# Finding a crystal's stiffening from its band gap

In a model semiconductor, the gap at Γ changes by $a\ln(V/V_0)$ when pressure reduces the volume from $V_0$ to $V$. The volume potential $a$ is constant and the zero-pressure bulk modulus is known, 97 GPa. Two unknowns remain: $a$ and $B_p$, the rate at which the bulk modulus grows with pressure. Noise-free gap shifts were calculated at three pressures.

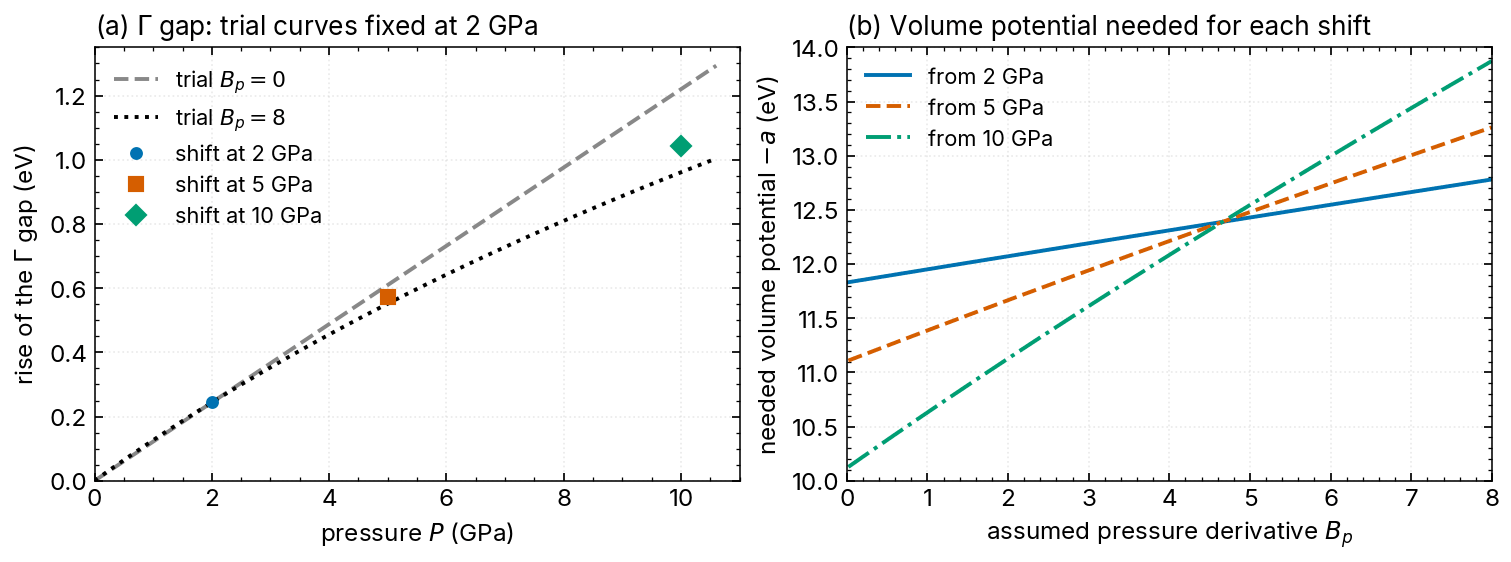

**Leila:** These shifts can't give us $B_p$. In panel (a), both trial curves pass through the blue point. Change the stiffening, adjust $a$, and the fit survives.

**Mateo:** I say they can. The curves separate at higher pressure, so the bend carries information.

**Leila:** Then refit $a$ at 10 GPa.

**Mateo:** Look at the left edge of panel (b), where $B_p$ is practically zero. The 2 GPa shift needs $-a\approx11.8$ eV; the 10 GPa shift needs about 10.1 eV. One crystal can't have both.

**Leila:** And at the right edge the order is reversed. So only the crossing gives one $a$ for all three shifts. Straight down from it I read $B_p$; straight across, $-a$.

**Mateo:** Yes, provided $a$ really is constant. If it varied with volume, that could bend the gap curve too.

Timing: a run of the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
